# Margin comments on the elastic Debye temperature

**Conventions.** $c_V$ is the heat capacity per volume at fixed volume, and $n$ is the number of atoms per volume. The crystal is harmonic, and its volume is large enough for sums over wave vectors to become integrals. Angle brackets $\langle\cdot\rangle$ denote the average over all directions $\mathbf m$ of the wave vector, with weight $d\Omega/4\pi$. The three acoustic branches $s$ have $\omega_s\to v_s(\mathbf m)\,k$ as $k\to0$, with $v_s>0$.

## Comment 1, on "at low temperature put $\omega=vk$ and extend the integral to infinity"

**Problem 1.** Justify both replacements and find the limit of $c_V/T^3$ as $T\to0$ for velocities that depend on direction. Assume that the acoustic frequencies vanish in the Brillouin zone at $k=0$ alone, and that the optical frequencies stay above some $\omega_0>0$.

**Solution.** A mode of frequency $\omega$ contributes $k_BE(x)$, with $x=\hbar\omega/k_BT$ and

$$E(x)=\frac{x^2e^x}{(e^x-1)^2}=\left(\frac{x/2}{\sinh(x/2)}\right)^2 .$$

The second form shows that $E$ decreases with $x$. The optical modes are finite in number per volume, and each contributes at most $k_BE(\hbar\omega_0/k_BT)$. This bound falls exponentially as $T\to0$, so the optical part of $c_V/T^3$ vanishes.

For the acoustic modes, substitute $\mathbf k=(k_BT/\hbar)\,\boldsymbol\kappa$:

$$\frac{c_V}{T^3}\to\frac{k_B}{(2\pi)^3}\left(\frac{k_B}{\hbar}\right)^3\sum_s\int d^3\kappa\;E\!\left(\frac{\hbar\omega_s}{k_BT}\right).$$

At fixed $\boldsymbol\kappa$ the wave vector shrinks with $T$, so the argument tends to $v_s\kappa$, while the rescaled zone grows to fill all space. The premises give a constant $b>0$ with $\omega_s\ge bk$ throughout the zone. Since $E$ decreases, the integrand stays below $E(b\kappa)$, which is integrable. Dominated convergence then permits both replacements together.

The radial integral, with $x=v_s\kappa$, is

$$\int_0^\infty \kappa^2E(v_s\kappa)\,d\kappa=\frac1{v_s^3}\int_0^\infty\frac{x^4e^x}{(e^x-1)^2}dx=\frac{4\pi^4}{15\,v_s^3}.$$

The directions therefore enter through one number, $v_m$, defined by

$$\boxed{\frac3{v_m^3}=\Big\langle\sum_s v_s^{-3}\Big\rangle}$$

and the low-temperature law is

$$c_V\to\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v_m}\right)^3 .$$

It contains no density of atoms.

## Comment 2, on "$n$ is the density"

**Problem 2.** Find the Debye temperature that reproduces this law. What changes if primitive cells, with $r$ atoms each, are counted instead of atoms?

**Solution.** The Debye model has three branches $\omega=v_mk$, cut off at a radius $k_D$ such that each branch holds $n$ modes per volume:

$$\frac{1}{(2\pi)^3}\frac{4\pi k_D^3}{3}=n\quad\Rightarrow\quad k_D^3=6\pi^2n .$$

With $k_B\Theta=\hbar v_mk_D$ its heat capacity is

$$c_V=9nk_B\left(\frac T\Theta\right)^3\int_0^{\Theta/T}\frac{x^4e^x}{(e^x-1)^2}dx\;\to\;\frac{12\pi^4}{5}nk_B\left(\frac T\Theta\right)^3\quad(T\to0).$$

Equating this to the law of Problem 1 gives

$$\boxed{\Theta=\frac{\hbar v_m}{k_B}\,(6\pi^2n)^{1/3}}$$

The $T^3$ law fixes the ratio $n/\Theta^3$, not $\Theta$ by itself. Counting cells replaces $n$ by $n/r$ and $\Theta$ by

$$\Theta_{\rm cell}=\Theta\,r^{-1/3},$$

with the same heat capacity at low temperature. The two counts part at high temperature. There $E\to1$, and the model gives $3nk_B$ for atoms but $3nk_B/r$ for cells. The harmonic crystal has $3n$ modes per volume, so the atom count meets both limits. A Debye temperature must be quoted together with its count.

The heat capacity $c_V$ of the Debye model, divided by $3nk_B$, is plotted against $T/\Theta$ for both counts, with 10.0 atoms per primitive cell and $\Theta$ belonging to the atom count. The two curves coincide at low temperature and part as $T$ rises, where the atom count approaches 1 and the cell count levels off at $1/r$.

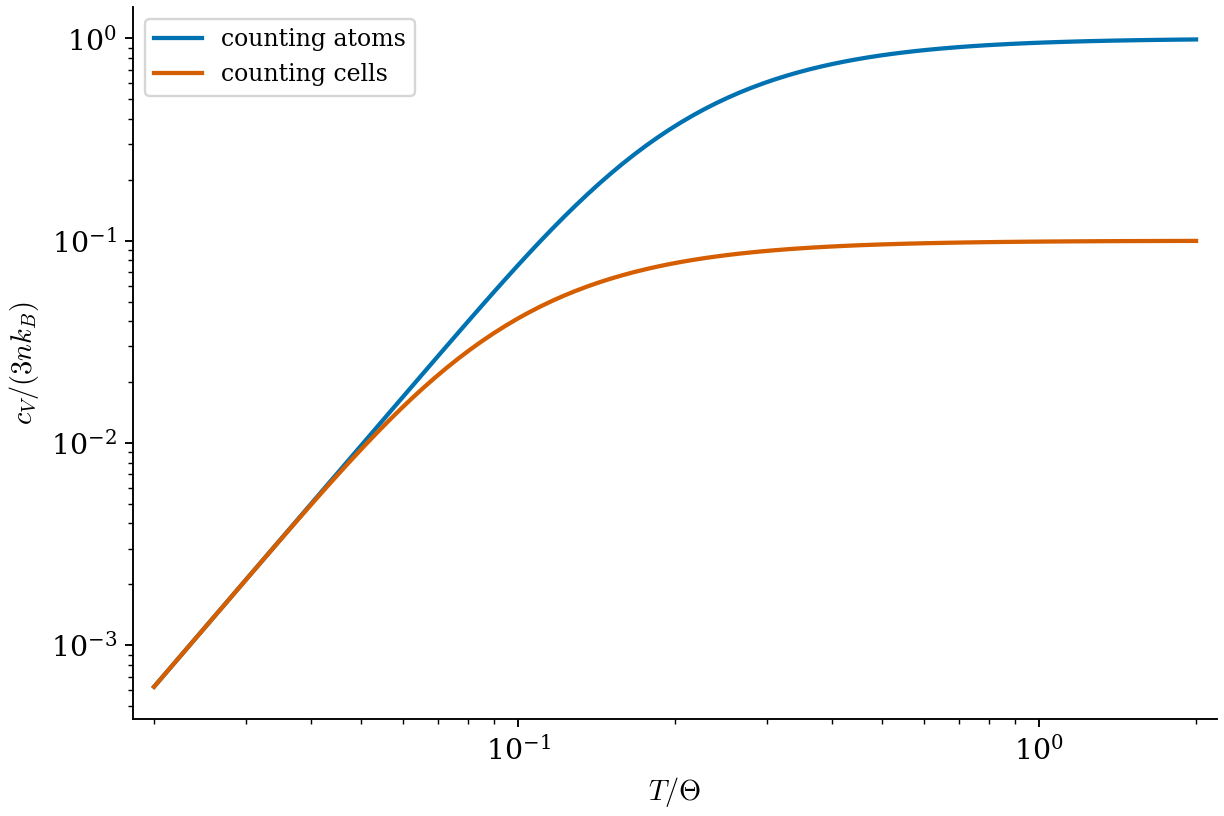

## Comment 3, on "for an isotropic solid the average is trivial"

**Problem 3.** Derive the isotropic form of $v_m$. How far can $v_m$ lie from the transverse velocity $v_T$ if the bulk modulus $K$ and the shear modulus $\mu$ are positive?

**Solution.** With Lamé constants $\lambda,\mu$ and mass density $\rho$, a plane wave of polarisation $\mathbf p$ obeys

$$\rho v^2\,\mathbf p=(\lambda+\mu)\,\mathbf m\,(\mathbf m\cdot\mathbf p)+\mu\,\mathbf p .$$

For $\mathbf p\parallel\mathbf m$ this gives $\rho v_L^2=\lambda+2\mu$. For the two polarisations perpendicular to $\mathbf m$ it gives $\rho v_T^2=\mu$. No velocity depends on direction, hence

$$\frac3{v_m^3}=\frac1{v_L^3}+\frac2{v_T^3}.$$

Since $\lambda+2\mu=K+\tfrac43\mu$, positive $K$ means $v_L^2>\tfrac43v_T^2$. The longitudinal term thus lies between zero and $(3/4)^{3/2}/v_T^3$, so

$$\left(\frac{3}{2+(3/4)^{3/2}}\right)^{1/3}<\frac{v_m}{v_T}<\left(\frac32\right)^{1/3}.$$

The bounds are 1.042 and 1.145. By Problem 2, the isotropic Debye temperature then lies between these two multiples of $(\hbar v_T/k_B)(6\pi^2n)^{1/3}$.

## Comment 4, on "$v_m$ is a mean velocity"

**Problem 4.** Compare $v_m$ with the arithmetic mean $\bar v=\tfrac13\langle\sum_sv_s\rangle$.

**Solution.** Put $y=v_s/\bar v$. For $y>0$,

$$y^{-3}-4+3y=\frac{(y-1)^2(3y^2+2y+1)}{y^3}\ge0 .$$

This says that the curve $y^{-3}$ lies above its tangent at $y=1$. Average over branches and directions. The mean of $y$ is 1, so the mean of $y^{-3}$ is at least 1, which reads $\bar v^3/v_m^3\ge1$, or

$$v_m\le\bar v .$$

Equality requires the same velocity for all branches and directions. Problem 3 excludes this for an isotropic solid with $K>0$, where the inequality is strict.

## Comment 5, on "insert the elastic constants"

**Problem 5.** A trigonal crystal such as corundum has six independent elastic constants: $C_{11},C_{12},C_{13},C_{33},C_{44}$ and $C_{14}$. Suppose $C_{14}$ is unknown. Show that setting it to zero gives an upper bound on $\Theta$.

**Solution.** Take axis 3 along $c$ and axis 1 along a twofold axis. The values $\rho v_s^2$ are the eigenvalues of the symmetric Christoffel matrix $\Gamma$, given by

$$\mathbf p\cdot\Gamma\mathbf p=\sum_{I,J}C_{IJ}\eta_I\eta_J,$$

$$\eta=(m_1p_1,\;m_2p_2,\;m_3p_3,\;m_2p_3+m_3p_2,\;m_1p_3+m_3p_1,\;m_1p_2+m_2p_1).$$

Because $C_{24}=-C_{14}$ and $C_{56}=C_{14}$, the constant $C_{14}$ enters as

$$2C_{14}\left[(\eta_1-\eta_2)\eta_4+\eta_5\eta_6\right].$$

*Step 1: the sign does not matter.* Turn $\mathbf m$ and $\mathbf p$ by $180^\circ$ about $c$. Then $\eta_4$ and $\eta_5$ change sign and the other components do not. The bracket changes sign, while the remaining terms, which contain $\eta_4^2$ and $\eta_5^2$, stay the same. Reversing $C_{14}$ therefore permutes directions and leaves the angular average unchanged.

*Step 2: convexity for matrices.* Let $\Gamma_\pm$ belong to $\pm C_{14}$ at the same $\mathbf m$, both positive definite as stability requires. Their mean $\Gamma_0$ belongs to $C_{14}=0$. Let $\mathbf e_i$ be the orthonormal eigenvectors of $\Gamma_0$ with eigenvalues $g_i$, and let $f(g)=g^{-3/2}$, which is convex. Then $g_i$ is the mean of the two numbers $\mathbf e_i\cdot\Gamma_\pm\mathbf e_i$. Each of these is in turn an average of the eigenvalues of $\Gamma_\pm$, weighted by the squared overlaps of the eigenvectors. Applying convexity twice gives

$$f(g_i)\le\tfrac12\left[\mathbf e_i\cdot f(\Gamma_+)\mathbf e_i+\mathbf e_i\cdot f(\Gamma_-)\mathbf e_i\right].$$

Summing over $i$,

$$\mathrm{Tr}\,\Gamma_0^{-3/2}\le\tfrac12\left[\mathrm{Tr}\,\Gamma_+^{-3/2}+\mathrm{Tr}\,\Gamma_-^{-3/2}\right].$$

*Step 3: average.* Since $\sum_sv_s^{-3}=\rho^{3/2}\,\mathrm{Tr}\,\Gamma^{-3/2}$, and by Step 1 both terms on the right have the same angular average, $C_{14}=0$ gives the smallest $\langle\sum_sv_s^{-3}\rangle$. It thus gives the largest $v_m$ and the largest $\Theta$, with the other five constants and the density held fixed.

## Comment 6, on "for sapphire one finds"

**Problem 6.** Sapphire, Al₂O₃ in the corundum structure, has ten atoms per primitive cell. Use these compiled values:

| Quantity | Value | Source |
|---|---|---|
| $a$, $c$ | 4.7589 Å, 12.991 Å | Lallet 2009 |
| $C_{11}$ | 497.4 GPa | Liu 2023 |
| $C_{12}$, $C_{13}$ | 162.8 GPa, 116 GPa | Oses 2018 |
| $C_{33}$, $C_{44}$ | 500.9 GPa, 146.8 GPa | Oses 2018 |

The atomic masses are 26.982 amu for Al and 15.999 amu for O. The model assumes $C_{14}=0$ and takes the listed constants as low-temperature values. Find $\Theta$ and the $T^3$ heat capacity at 10 K.

**Solution.** *Densities.* The hexagonal cell has volume $\sqrt3a^2c/2$ and holds three primitive cells. One primitive cell therefore occupies

$$V_0=\frac{a^2c}{2\sqrt3},$$

which is 84.9 Å³. It contains four Al and six O atoms, so $n=10/V_0$ is 1.18 × 10²⁹ m⁻³ and $\rho$ is 3990 kg/m³.

*Velocities.* With $C_{14}=0$ the velocities depend only on $u=\cos\theta$, where $\theta$ is the angle between $\mathbf m$ and $c$. Choose $\mathbf m=(\sqrt{1-u^2},0,u)$. With $C_{66}=(C_{11}-C_{12})/2$, the polarisation along axis 2 separates:

$$\rho v_1^2=C_{66}(1-u^2)+C_{44}u^2 .$$

The other two follow from a $2\times2$ matrix with diagonal elements $P,Q$ and off-diagonal element $D$:

$$P=C_{11}(1-u^2)+C_{44}u^2,\qquad Q=C_{44}(1-u^2)+C_{33}u^2,$$

$$D=(C_{13}+C_{44})\,u\sqrt{1-u^2},$$

$$\rho v_{2,3}^2=\tfrac12\left[P+Q\mp\sqrt{(P-Q)^2+4D^2}\right].$$

*Average.* The direction average is $\int_0^1du$, because $u$ and $-u$ give equal velocities. Define

$$J=\int_0^1\sum_s\left(\frac{\rho v_s^2}{C_{44}}\right)^{-3/2}du,\qquad v_m=\sqrt{\frac{C_{44}}\rho}\left(\frac3J\right)^{1/3}.$$

Numerical integration gives $J=$ 1.866 and the following results of the model:

| Quantity | Value |
|---|---|
| $v_m$ | 7109 m/s |
| $\bar v$ | 7928 m/s |
| $\Theta$, counting atoms | 1037 K |
| $\Theta_{\rm cell}$, counting cells | 481 K |

As Problem 4 demands, $v_m$ is below $\bar v$.

*The angular average is needed.* Inserting the velocities along $c$, $\sqrt{C_{33}/\rho}$ and $\sqrt{C_{44}/\rho}$, into the isotropic formula would give 988 K, below the averaged result.

*The count.* A compiled Debye temperature of 1047 K (Wikipedia, temperature not stated) lies within a twentieth of the model's $\Theta$ and is more than twice $\Theta_{\rm cell}$. Of the two counts, it agrees with the count of atoms.

*Heat capacity.* One mole of Al₂O₃ holds five moles of atoms, so the $T^3$ law becomes

$$C_V=12\pi^4R\left(\frac T\Theta\right)^3 .$$

At 10 K this is 0.00871 J/(mol K) in the model. By Problem 5, a nonzero $C_{14}$ compatible with stability cannot raise $\Theta$ above the tabulated value, nor lower the $T^3$ heat capacity below this one, while the other inputs stay fixed.